**Exercise**

An explicitly correlated calculation on helium needs two-electron integrals over $e^{-\zeta r}/r$ and $e^{-\zeta r}$, where $r$ is the distance between the electrons and $\zeta=1.4$ bohr$^{-1}$. Your integral code can handle only $\mathrm{erf}(\omega r)/r$. With $\omega=\zeta/2\xi$, two exact identities bridge the gap:

$$\frac{e^{-\zeta r}}{r}=\frac1r-\int_0^\infty 2\xi\,e^{-\xi^2}\,\frac{\mathrm{erf}(\zeta r/2\xi)}{r}\,d\xi,$$

$$e^{-\zeta r}=\frac2\zeta\int_0^\infty(2\xi-2\xi^3)\,e^{-\xi^2}\,\frac{\mathrm{erf}(\zeta r/2\xi)}{r}\,d\xi.$$

Each integral becomes a sum over nodes. Every node costs one batch of erf integrals, and the same batch serves both functions, since only the weights differ.

The figure shows the computed error of the midpoint rule for three ways of spacing the nodes. The green rule covers $0<\xi<6$. Along each curve the node count grows by a factor of $2^{1/3}\approx1.26$ per marker, apart from rounding. The purple curves start at 9 nodes and the red ones at 10. The legend in (a) holds for all panels.

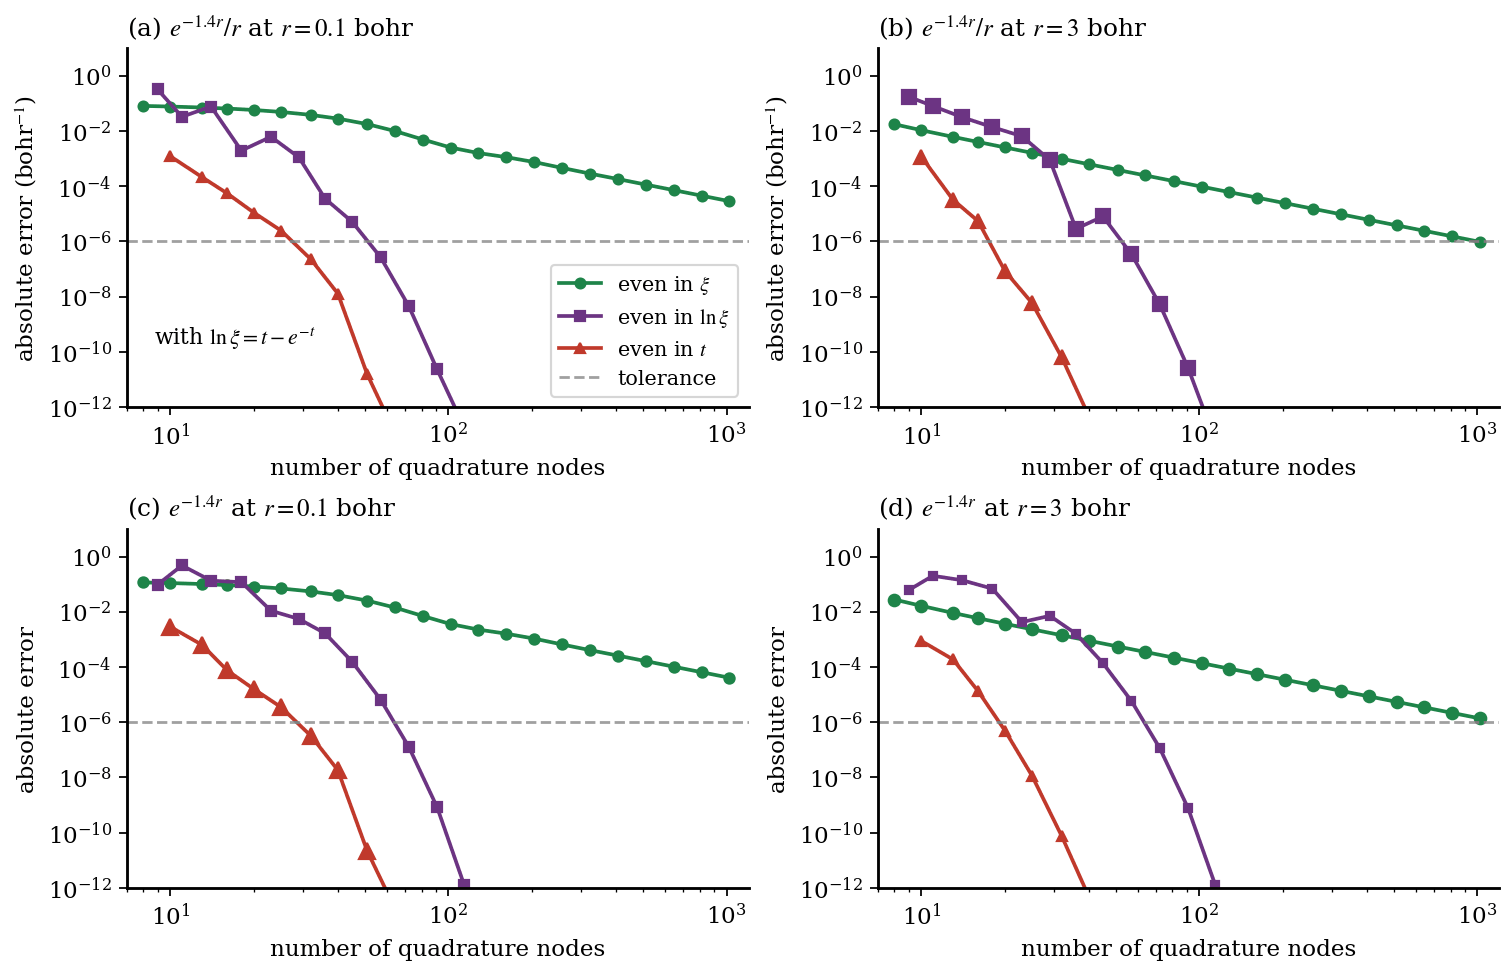

1. Choose one spacing and one node count, from those marked, so that both functions meet the dashed tolerance at both distances for the fewest batches. Is the count fixed by the function, by the distance, or by both?
2. A colleague wants to keep the nodes even in $\xi$, because that code is already written. Derive how the error falls with the number of nodes $m$, test your law on the figure, and find the $m$ that would meet the same specification.
3. The tolerance is tightened to $10^{-10}$. Does your choice of spacing survive, and by what factor does the cost of each rule grow?

**Solution**

**1. The choice.** Since the batches are shared, a node count is acceptable only if it passes in all four panels. The slowest panel therefore sets the price.

Follow the red curve in (c). Five markers lie above the dashed line and the sixth lies below it. The sixth marker stands at $10\times2^{5/3}\approx32$ nodes. Panel (a) demands the same count, while in (b) and (d) the fourth marker, at 20 nodes, already passes. For purple, the tenth marker is the first to pass in (c), at $9\times2^{3}=72$ nodes. Green does not pass in every panel anywhere in the plotted range.

The choice is **nodes even in $t$, with 32 nodes**, fixed by the distance: both functions need 32 at 0.1 bohr and only 20 at 3 bohr.

Why does the short distance cost red more, while purple crosses the line at nearly the same place in (c) and (d)? The error function in the integrand bends near $\xi\approx\zeta r/2$, which is 2.1 for $r=3$ bohr but only 0.07 for $r=0.1$ bohr. From $\ln\xi=t-e^{-t}$, a step $\Delta t$ covers

$$\Delta\ln\xi\approx(1+e^{-t})\,\Delta t,$$

so the red nodes thin out, on the logarithmic scale, towards small $\xi$. That is where the bend sits at short distance. The purple nodes are equally dense at every scale. This fits the shapes seen here. It also warns that a distance well below 0.1 bohr should be tested before 32 nodes are trusted there.

**2. Nodes even in $\xi$.** For a smooth integrand $f$ and step $h$, the leading midpoint error is $h^2/24$ times the difference between the slopes of $f$ at the two ends. At $\xi=6$ the Gaussian has removed the slope. At $\xi\to0$ the error function tends to 1, so for the first identity $f\approx2\xi/r$ and the slope is $2/r$. With $h=6/m$,

$$|\text{error}|\approx\frac{1}{24}\left(\frac6m\right)^2\frac2r=\frac{3}{r\,m^2}.$$

The second identity carries an extra factor $2/\zeta=1.43$, giving $4.29/(r\,m^2)$.

Two features test this law. The green tails should fall by two decades in error per decade in $m$, as they do in (b) from 10 to 100 nodes and again from 100 to 1000. The error at a given large $m$ should also be 30 times greater at $r=0.1$ than at $r=3$ bohr. Compare the right-hand ends of (a) and (b): they differ by about one and a half decades, and $10^{1.5}\approx32$.

The law needs a step fine enough to resolve the bend at $\xi\approx0.07$, hence $m$ of order $6/0.07\approx86$. That is where the flat shoulder in (a) and (c) gives way to the straight tail.

The hardest case for green is (c), which combines the short distance with the larger prefactor:

$$m\approx\sqrt{\frac{4.29}{0.1\times10^{-6}}}\approx6500.$$

Keeping the old code would cost about 200 times as many batches as the red rule.

**3. The tighter tolerance.** Panel (c) is enough to read, since no rule needs more nodes in any other panel. Red first passes $10^{-10}$ two markers further on, at about 50 nodes. Purple also needs two more markers, reaching 114. Both costs grow by about $2^{2/3}\approx1.6$. For green, an error $10^4$ times smaller requires $\sqrt{10^4}=100$ times as many nodes, about 650,000.

The choice of $t$ survives, and its advantage over green widens. In $\ln\xi$ or $t$, the transformed integrand dies away smoothly at both ends of the range, so the endpoint slope that holds green to $1/m^2$ is gone. Four more digits then cost red some twenty extra batches and purple about forty.